# Hot-carrier bond breaking with repassivation: a wrong linear recovery term and its repair

In the model below, hot carriers break Si–H bonds, and each broken bond supplies one free hydrogen atom. These atoms are the only free hydrogen, stay evenly mixed at the interface and react only by mass-action repassivation. Under these premises, repassivation is second order in the density of broken bonds. Section 2 is a **wrong** attempt that makes it first order. For the model interface defined below, that attempt predicts unlimited life for a transistor that fails in a finite time.

## 1. The model and the setting

All densities are per unit area of the silicon/oxide interface and are treated as continuous averages. Let $N(t)$ be the density of broken bonds, which are the interface traps, and $H(t)$ the density of free hydrogen atoms. The premises are:

1. At $t=0$ the interface holds $N_0$ intact Si–H bonds, no broken bonds and no free hydrogen.
2. Hot carriers break each intact bond at a rate $k$, in s⁻¹, which is constant in time and uniform over the region considered. Each event creates one broken bond and one free hydrogen atom.
3. The released hydrogen stays at the interface and is evenly mixed over it. It takes part in no reaction other than repassivation.
4. Repassivation follows mass action. It occurs $gNH$ times per unit area and time, with a constant coefficient $g$ in cm²/s. Each event removes one broken bond and one free atom.

Premises 2 and 4 give the balance

$$\frac{dN}{dt}=k(N_0-N)-gNH. \tag{1}$$

We take $k>0$ and $g>0$ unless stated otherwise, and we measure repassivation against bond breaking by the pure number

$$a=\frac{gN_0}{k}.$$

The interface has $N_0$ = 10¹² cm⁻². The remaining parameters are assumed, so every numerical result belongs to this model interface.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Repassivation coefficient, the same at stress and in use | $g$ | 10⁻¹⁸ cm²/s |
| Breaking rate under accelerated stress | $k_s$ | 10⁻⁵ s⁻¹ |
| Breaking rate in use | $k_u$ | 10⁻⁹ s⁻¹ |
| Trap density that counts as failure | $N_c$ | 2 × 10¹⁰ cm⁻² |

Repassivation is slow in the sense that $gN_0$ = 1.00 × 10⁻⁶ s⁻¹ is smaller than the breaking rate under stress, where $a$ = 0.10. In use the breaking rate is lower while $g$ is unchanged, and $a$ = 1000. The engineering question is whether, and when, the trap density reaches $N_c$ in use.

## 2. The wrong attempt

**The argument in this section is wrong, and so is its answer.** Its equations carry the letter W.

The interface starts with one hydrogen atom per bond, and no hydrogen leaves. The attempt therefore sets the hydrogen density in Eq. (1) to

$$H=N_0. \tag{W1}$$

The recovery term becomes linear in $N$, with a constant rate $r=gN_0$. Writing $N_L$ for the trap density of this linear law,

$$\frac{dN_L}{dt}=k(N_0-N_L)-rN_L=kN_0-(k+r)N_L. \tag{W2}$$

With $N_L(0)=0$ the solution is

$$N_L(t)=N_{L,\infty}\left[1-e^{-(k+r)t}\right],\qquad N_{L,\infty}=\frac{kN_0}{k+r}=\frac{N_0}{1+a}. \tag{W3}$$

If the plateau $N_{L,\infty}$ lies above $N_c$, failure comes at

$$t_{L,c}=-\frac{1}{k+r}\ln\left(1-\frac{N_c}{N_{L,\infty}}\right). \tag{W4}$$

Under stress this gives a plateau of 9.09 × 10¹¹ cm⁻² and failure after 2022 s. In use it gives a plateau of 9.99 × 10⁸ cm⁻², which is below $N_c$.

**Wrong answer:** in use the damage levels off a factor of 20.0 below the failure criterion, and the transistor never fails.

Equation (W3) has the right units, starts from zero with the slope $kN_0$ required by Eq. (1), and stays below $N_0$. None of these checks exposes the mistake.

## 3. The symptom

**The hydrogen count does not close.** Each intact bond holds one hydrogen atom, so the bound hydrogen has density $N_0-N_L$. Adding the free hydrogen claimed in (W1) gives

$$\text{bound}+\text{free}=(N_0-N_L)+N_0=2N_0-N_L.$$

The interface was given $N_0$ atoms per unit area and has no source of more. At $t=0$ the attempt contains twice that amount. Its total then falls as damage builds up, although premise 3 lets no hydrogen escape.

**The predicted plateau is not a steady state.** At the supposed plateau in use, bonds break at the rate

$k_u(N_0-N_{L,\infty})$ = 999 cm⁻² s⁻¹.

The hydrogen set free in reaching that state amounts to one atom per broken bond, or $N_{L,\infty}$ per unit area. It can repassivate bonds at the rate

$gN_{L,\infty}^2$ = 0.998 cm⁻² s⁻¹.

At a plateau these two rates have to be equal. By (W3), their ratio is $N_0/N_{L,\infty}=1+a$, here 1001. The damage is still growing at the level where the attempt says it has stopped.

**A recovery test separates the two descriptions.** Switch the stress off, so that $k=0$. Equation (1) then gives the fractional recovery rate

$$-\frac{1}{N}\frac{dN}{dt}=gH.$$

According to (W1), this rate equals $gN_0$ whatever the damage. Under the premises, an interface with twice as many broken bonds has released twice as much hydrogen, so its fractional recovery rate is twice as large. A fractional rate that changes with the damage level cannot be described by any constant $r$.

## 4. The faulty line

The faulty line is **(W1)**; the steps after it follow correctly from it. It is true that the interface keeps $N_0$ hydrogen atoms per unit area, but that figure includes the atoms still bound to silicon. The $H$ in Eq. (1) counts free atoms.

Each breaking event raises $N$ and $H$ by the same amount, and each repassivation event lowers them by the same amount. Hence $d(H-N)/dt=0$. Both start from zero, so

$$H(t)=N(t). \tag{2}$$

Free hydrogen and broken bonds are equally numerous, and the count closes: $(N_0-N)+H=N_0$. The recovery term is $gN^2$. At a given trap density, the linear term $gN_0N$ overstates it by the factor $N_0/N$, which grows as the damage gets smaller.

## 5. The mended derivation

### Rate equation and solution

Inserting Eq. (2) into Eq. (1) gives

$$\frac{dN}{dt}=k(N_0-N)-gN^2,\qquad N(0)=0. \tag{3}$$

This is a Riccati equation with constant coefficients. For $t>0$ define

$$y=\frac{2kN_0}{N}-k,$$

which has the units of a rate. Differentiating and using Eq. (3),

$$\frac{dy}{dt}=-\frac{2kN_0}{N^2}\left(kN_0-kN-gN^2\right)=-\frac{(y+k)^2}{2}+k(y+k)+2kgN_0.$$

The terms linear in $y$ cancel, which leaves

$$\frac{dy}{dt}=\frac{D^2-y^2}{2},\qquad D=\sqrt{k^2+4kgN_0}=k\sqrt{1+4a}. \tag{4}$$

As $t\to0$ from above, $N\to0$ from above and $y\to+\infty$. The solution therefore lies on the branch $y>D$. Separating variables and integrating from that starting point,

$$t=\int_y^{\infty}\frac{2\,dy'}{y'^2-D^2}=\frac{1}{D}\ln\frac{y+D}{y-D}. \tag{5}$$

Solving for $y$ gives $y=D\coth(Dt/2)$. Since $N=2kN_0/(k+y)$, the result is

$$\boxed{N(t)=\frac{2kN_0}{k+D\coth(Dt/2)}} \tag{6}$$

It holds under premises 1 to 4. At short times $D\coth(Dt/2)$ behaves as $2/t$, so $N$ starts as $kN_0t$. For $g\to0$ we have $D\to k$, and Eq. (6) reduces to $N_0(1-e^{-kt})$, the law for bond breaking without repair.

### Saturation

The hyperbolic cotangent falls steadily toward 1, so $N$ rises steadily toward

$$N_\infty=\frac{2kN_0}{k+D}=\frac{2N_0}{1+\sqrt{1+4a}}. \tag{7}$$

Because $D>k$, this plateau lies below the total bond density $N_0$. It satisfies $k(N_0-N_\infty)=gN_\infty^2$, the balance that the wrong plateau failed in Section 3.

### Time to failure

For $N_c<N_\infty$, putting $y=2kN_0/N_c-k$ into Eq. (5) gives

$$t_c=\frac{1}{D}\ln\frac{2kN_0+(D-k)N_c}{2kN_0-(D+k)N_c}. \tag{8}$$

For $N_c\ge N_\infty$ the criterion is not reached in any finite time.

### Recovery

Let the stress end at a trap density $N_1$, and let $\tau$ be the time since then. With $k=0$, Eq. (3) becomes $d(1/N)/d\tau=g$, so

$$N(\tau)=\frac{N_1}{1+gN_1\tau}. \tag{9}$$

Half the damage is gone after $1/(gN_1)$. The wrong law gives $N_1e^{-gN_0\tau}$ instead, with a half-time $\ln 2/(gN_0)$ that does not depend on $N_1$.

## 6. The size of the error

### Its sign

Let $\delta=N-N_L$. Subtracting (W2) from Eq. (3), with $r=gN_0$,

$$\frac{d\delta}{dt}=-(k+gN_0)\,\delta+gN(N_0-N).$$

With $\delta(0)=0$ this integrates to

$$\delta(t)=\int_0^t e^{-(k+gN_0)(t-s)}\,gN(s)\left[N_0-N(s)\right]ds. \tag{10}$$

The integrand is positive because $0<N<N_0$. The wrong attempt therefore underestimates the damage at every $t>0$, and its lifetimes are too optimistic.

### Stress and use compared

| Quantity | Mended | Wrong | Error of the wrong value |
|---|---|---|---|
| Plateau under stress (cm⁻²) | 9.16 × 10¹¹ | 9.09 × 10¹¹ | low by 0.76 % |
| Time to failure under stress (s) | 2020 | 2022 | long by 0.10 % |
| Plateau in use (cm⁻²) | 3.11 × 10¹⁰ | 9.99 × 10⁸ | low by a factor of 31.2 |
| Time to failure in use (s) | 2.39 × 10⁷ | never | failure missed |

Both errors under stress are below one percent, for two separate reasons.

First, the stress test reaches the criterion before much repair can occur. Equation (3) implies $N\le kN_0t$. In Eq. (10) the exponential is at most 1 and $N_0-N$ is at most $N_0$, so

$$\frac{\delta(t)}{kN_0t}\le\frac{gN_0t}{2}.$$

At the failure time under stress, the right side is 0.0010.

Second, the two plateaus agree to first order in $a$:

$$\frac{N_\infty}{N_0}=1-a+2a^2+\dots,\qquad \frac{N_{L,\infty}}{N_0}=1-a+a^2+\dots$$

For small $a$ most bonds end up broken and most of the hydrogen ends up free, so $H$ approaches the value that (W1) took for granted.

For large $a$ the plateaus separate. Their ratio is

$$\frac{N_\infty}{N_{L,\infty}}=\frac{2(1+a)}{1+\sqrt{1+4a}},$$

which grows as $\sqrt a$. In use the gap opens over time as follows, from Eqs. (6) and (W3):

| Time in use (s) | Mended $N$ (cm⁻²) | Wrong $N_L$ (cm⁻²) | $N/N_L$ |
|---|---|---|---|
| 10⁵ | 1.00 × 10⁸ | 9.52 × 10⁷ | 1.05 |
| 10⁶ | 9.99 × 10⁸ | 6.32 × 10⁸ | 1.58 |
| 10⁷ | 9.63 × 10⁹ | 9.99 × 10⁸ | 9.64 |
| 10⁸ | 3.10 × 10¹⁰ | 9.99 × 10⁸ | 31.0 |

Recovery shows the error even after a short stress test. Starting from $N_1=N_c$, Eq. (9) gives a half-time of 5.00 × 10⁷ s. The wrong law gives 6.93 × 10⁵ s, too short by a factor of 72.1.

### Refitting the linear rate does not repair it

Suppose $r$ is treated as a free parameter and adjusted to reproduce the true plateau under stress. This requires $r=gN_\infty(k_s)$ = 9.16 × 10⁻⁷ s⁻¹. Carried over to use, the refitted law predicts a plateau of 1.09 × 10⁹ cm⁻². That is too low by a factor of 28.5, and it is still below $N_c$.

The reason is that the two laws scale differently with $k$. Differentiating the logarithms of the plateau conditions, $k(N_0-N_\infty)=gN_\infty^2$ and $k(N_0-N_{L,\infty})=rN_{L,\infty}$, gives

$$\frac{d\ln N_\infty}{d\ln k}=\frac{N_0-N_\infty}{2N_0-N_\infty},\qquad \frac{d\ln N_{L,\infty}}{d\ln k}=\frac{N_0-N_{L,\infty}}{N_0}.$$

As $k\to0$ the first slope tends to 1/2 and the second to 1, whatever constant $r$ is chosen. In that limit the true plateau is $\sqrt{kN_0/g}$, so halving it takes a fourfold cut in the breaking rate, where the linear law asks for a twofold cut.

The different scaling with $k$ shows when the plateaus of Eqs. (7) and (W3) are plotted on logarithmic axes, with $N_0$ = 10¹² cm⁻², $g$ = 10⁻¹⁸ cm²/s and $r=gN_0$ held fixed. At the stress rate $k_s$ the two curves nearly coincide just below $N_0$, but toward lower breaking rates they separate, with slopes that approach 1/2 for the mended law and 1 for the wrong one. At the use rate $k_u$ they differ by a factor of 31.2 and lie on opposite sides of the failure criterion $N_c$.

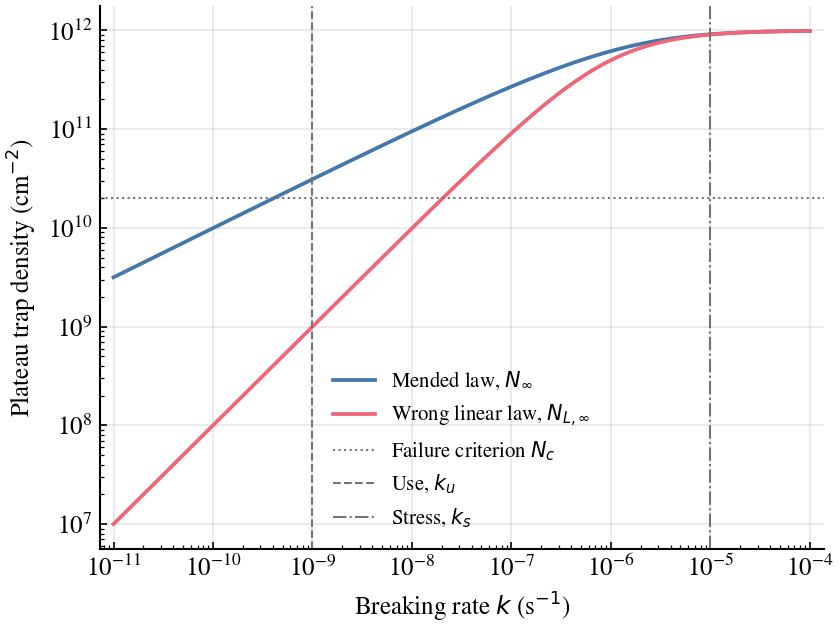

### The design limit

The plateau rises with $k$. The largest breaking rate that never leads to failure is therefore the one whose plateau equals $N_c$. The mended law and the wrong law with $r=gN_0$ give, respectively,

$$k^{*}=\frac{gN_c^2}{N_0-N_c},\qquad k_L^{*}=\frac{gN_0N_c}{N_0-N_c}.$$

For the model interface, $k^{*}$ = 4.08 × 10⁻¹⁰ s⁻¹ and $k_L^{*}$ = 2.04 × 10⁻⁸ s⁻¹. The wrong limit is too generous by the factor $N_0/N_c$ = 50. The assumed breaking rate in use lies between the two limits, so the linear law passes a transistor that reaches the failure criterion after 2.39 × 10⁷ s.